Appendix: The frozen magnetisation shape in the LSDA Stoner parameter

**The result and its premises**

Consider a nonmagnetic crystal with one atom per cell at zero temperature, without spin–orbit coupling, in the local spin-density approximation (LSDA). The magnetisation m(r) = n↑(r) − n↓(r) is a number density with the period of the lattice. Integrals run over one cell, and M = ∫ m d³r. A field b(r), in energy units, shifts the two spin potentials by ∓b(r). N is the density of states per spin and atom at the Fermi energy, and γ(r) is the Fermi-surface density, normalised to ∫ γ d³r = 1. Define

K(r) = −∂²(n ε_xc)/∂m² at m = 0, with K ≥ 0 assumed.

Spin-reversal symmetry decouples m from the charge density at second order, so the energy is

E[m] = ½ ∫∫ m χ₀⁻¹ m − ½ ∫ K m² − ∫ b m.

Here χ₀(r,r′) is the static spin response of the noninteracting Kohn–Sham electrons, and its inverse acts on magnetisations that a field can induce. A uniform b moves the two spin bands rigidly, which gives ∫ χ₀(r,r′) d³r′ = 2Nγ(r). The trial form m = Mγ therefore costs M²/(4N), and for uniform b

E(M) = (M²/4N)(1 − NI) − bM, I = 2 ∫ K γ² d³r.

For a stable nonmagnetic state the true minimum lies at or below the trial minimum. With χ = M/b and χ₀ now denoting the uniform value 2N, this means χ ≥ χ₀/(1 − NI). If NI > 1, the trial energy falls without field, so NI > 1 suffices for instability.

**Where the assumption enters**

The assumption is the fixed shape γ. It is the response to a uniform field, whereas the exchange field of the trial state, MKγ, may vary within the cell.

**The first correction**

Let m = M(γ + η) with ∫ η d³r = 0. The cross term of γ and η in the χ₀⁻¹ part is proportional to ∫ η d³r and vanishes. What remains per M² is

½ ∫∫ η χ₀⁻¹ η − ∫ Kγη − ½ ∫ Kη².

To leading order in K the last term drops out. Minimisation under the constraint gives

η = χ₀ f, f(r) = K(r)γ(r) − I/2.

The constant I/2 is fixed by ∫ η d³r = 0, because ∫∫ χ₀Kγ = NI. The energy per M² falls by ½ ∫∫ f χ₀ f. Since I enters it as −I/4, the Stoner parameter becomes I + ΔI with

ΔI = 2 ∫∫ f(r) χ₀(r,r′) f(r′) d³r d³r′ ≥ 0.

The correction is zero when Kγ is uniform. The omitted term −½ ∫ Kη² can lower the energy further, but cannot raise it.

**Size in a model of nonmagnetic bcc Fe**

Take d states with one common radial function, no overlap between atoms, a spherical K(r), and no mixing of e_g and t_2g bands. A fraction w of N is e_g. With γ_e and γ_t the normalised densities of the two sets,

χ₀(r,r′) = 2N[wγ_e(r)γ_e(r′) + (1 − w)γ_t(r)γ_t(r′)].

Let I_s be the value of I for a spherical γ. The angular averages give 2∫Kγ_e² = (10/7)I_s, 2∫Kγ_t² = (25/21)I_s and 2∫Kγ_eγ_t = (5/7)I_s. With g = (5w − 2)/3,

I = I_s(1 + 3g²/7),
ΔI = N w(1 − w)(5gI_s/7)².

In this two-shape model the term −½ ∫ Kη² can be kept. It divides the correction by a factor:

ΔI_full = ΔI/[1 − (25/21) N I_s w(1 − w)],

provided the bracket is positive.

The assumed parameters are I = 0.9 eV, N = 1.5 states per eV, spin and atom, and w = 0.6. They give NI = 1.35.

| w | ΔI (meV) | ΔI/I (%) | ΔI_full (meV) | ΔI_full/I (%) |
|---|---|---|---|---|
| 0.6 | 15.1 | 1.67 | 23.8 | 2.65 |
| 0.8 | 31.1 | 3.46 | 39.7 | 4.41 |

The second row repeats the calculation for another assumed w at the same I and N. At w = 2/5 the density γ is spherical, g = 0, and the correction vanishes.

The leading-order ΔI lies below ΔI_full wherever the correction is nonzero, as the plot of both against w shows for fixed I = 0.9 eV and N = 1.5 states per eV, spin and atom. Both curves vanish at w = 0, 2/5 and 1, and the maximum on the e_g-rich side of w = 2/5 is the higher of the two.

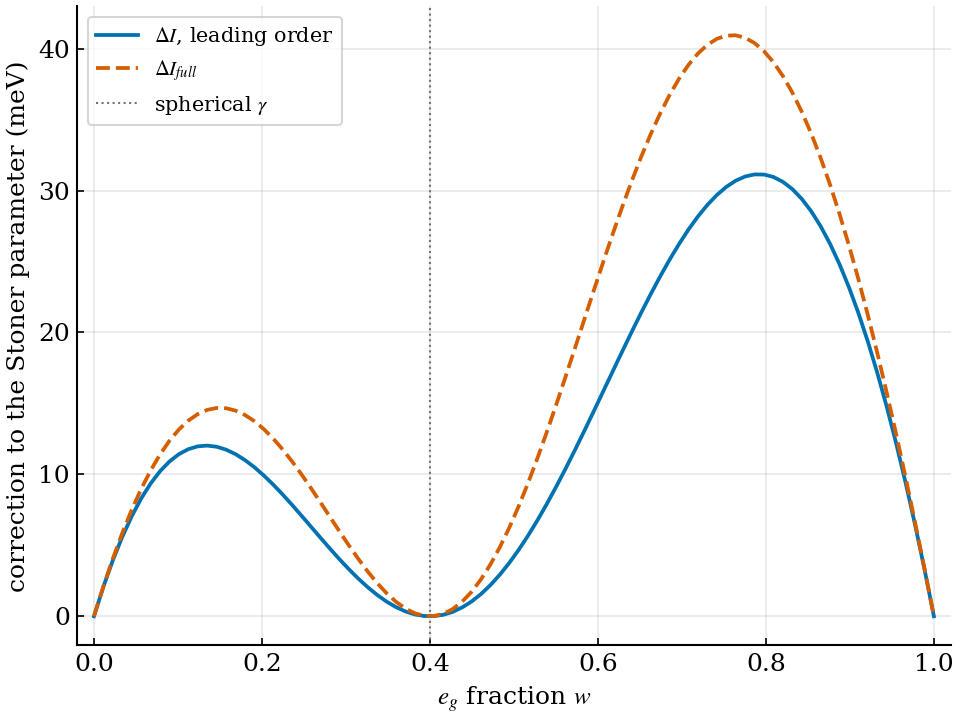

The model is unstable already by the uncorrected criterion, and the correction strengthens that verdict. It matters near the threshold. If N is lowered at fixed I and w = 0.6, the relaxed shape keeps the nonmagnetic state unstable down to NI = 0.984, instead of 1. Between these two values the fixed shape misses the instability.